# The life of an orange band

A flat wafer stands still in water while weak sound at 0.97 MHz drives the water to and fro along its surface. The water touching the wafer sticks to it, so the velocity must change with height. The map shows this velocity gradient, calculated for smooth, layered flow with a rough viscosity for water at 20 °C. Purple means that the velocity increases with height and orange that it decreases, counting as forward the direction in which the outer water moves at time zero. Follow the orange band marked by the dots.

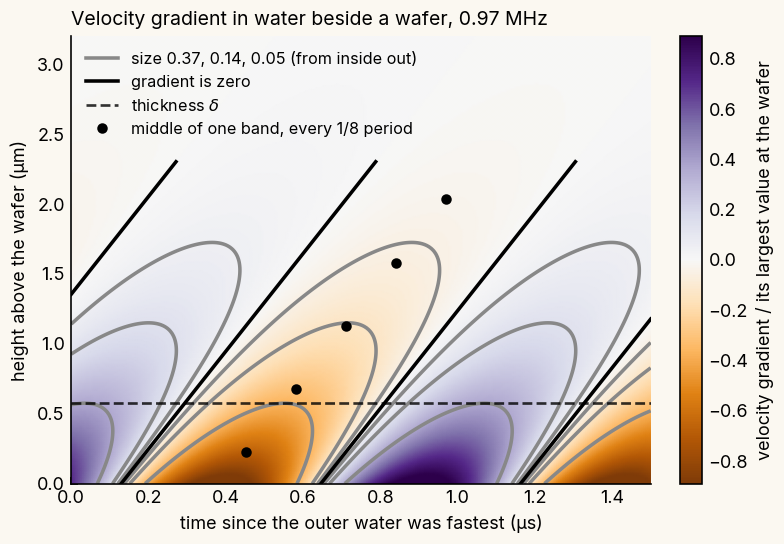

## Born at the wafer

The sound's pressure pushes equally on the water at every height shown. An equal push changes all velocities by the same amount, so it creates no differences between neighbouring layers. Only at the wafer, where the water is held fast, can a new gradient arise.

From time zero the outer water is slowing down, so the push is already backward. The outer water has enough momentum to keep going forward for a quarter of a period, until 0.26 µs. The water close to the wafer, held back by friction, has little momentum and reverses sooner. Backward-moving water above a wafer at rest means a negative gradient: orange. Find where the black line on the band's left meets the bottom axis, and compare that time with 0.26 µs. The band is born while the outer water is still moving forward.

## Carried out by friction

Now take a thin slab of water. Its neighbours drag on its two faces, each with a force proportional to the gradient there. If the gradients are equal, the drags cancel; if they differ, the slab's velocity changes. As a result the gradient $g$ spreads through the water as heat spreads through a metal:

$$\frac{\partial g}{\partial t}=\nu\,\frac{\partial^2 g}{\partial h^2},$$

where $t$ is time, $h$ is height and $\nu$ is the viscosity divided by the density.

Why does this spreading produce straight, tilted bands? Imagine a level some way above the wafer. The water beyond it receives an oscillating gradient from below, just as the water beyond the wafer does, and has the same deep water ahead of it. Each equal step upward must therefore do the same two things: add the same delay and reduce the strength by the same factor.

The dots show the equal delays. From the first to the last, the middle of the band climbs about 1.8 µm in 0.52 µs, so it moves at

$$\frac{1.8\ \text{µm}}{0.52\ \text{µs}}\approx 3.5\ \text{m/s}.$$

No water travels upward at this speed. The water slides along the wafer, and only the pattern climbs.

The grey contours show the equal factors. From one to the next, the gradient falls by a factor $e\approx2.7$. Compare the heights of their tops within the orange band: the steps between them match the height of the dashed line, the thickness $\delta\approx0.57$ µm.

## Cancelled by its successors

Between the first and last dots, half a period passes. The band's strength falls to

$$e^{-1.8/0.57}\approx0.04$$

of what it was at the first dot. To see where the orange goes, drop straight down from the last dot to the wafer and note the colour you reach. The wafer has begun sending out gradient of the opposite sign. Friction mixes the two across the black line between them, and they cancel. The same happens at the band's upper edge, against the band sent out before it.

This also tells us what a faster drive would do. Spreading over twice the distance takes four times as long. At four times the frequency, the wafer allows only a quarter of the time before changing sign, so a band gets half as far before it fades to the same fraction. But half the distance in a quarter of the time is twice the speed. The bands would climb faster and yet die closer to the wafer.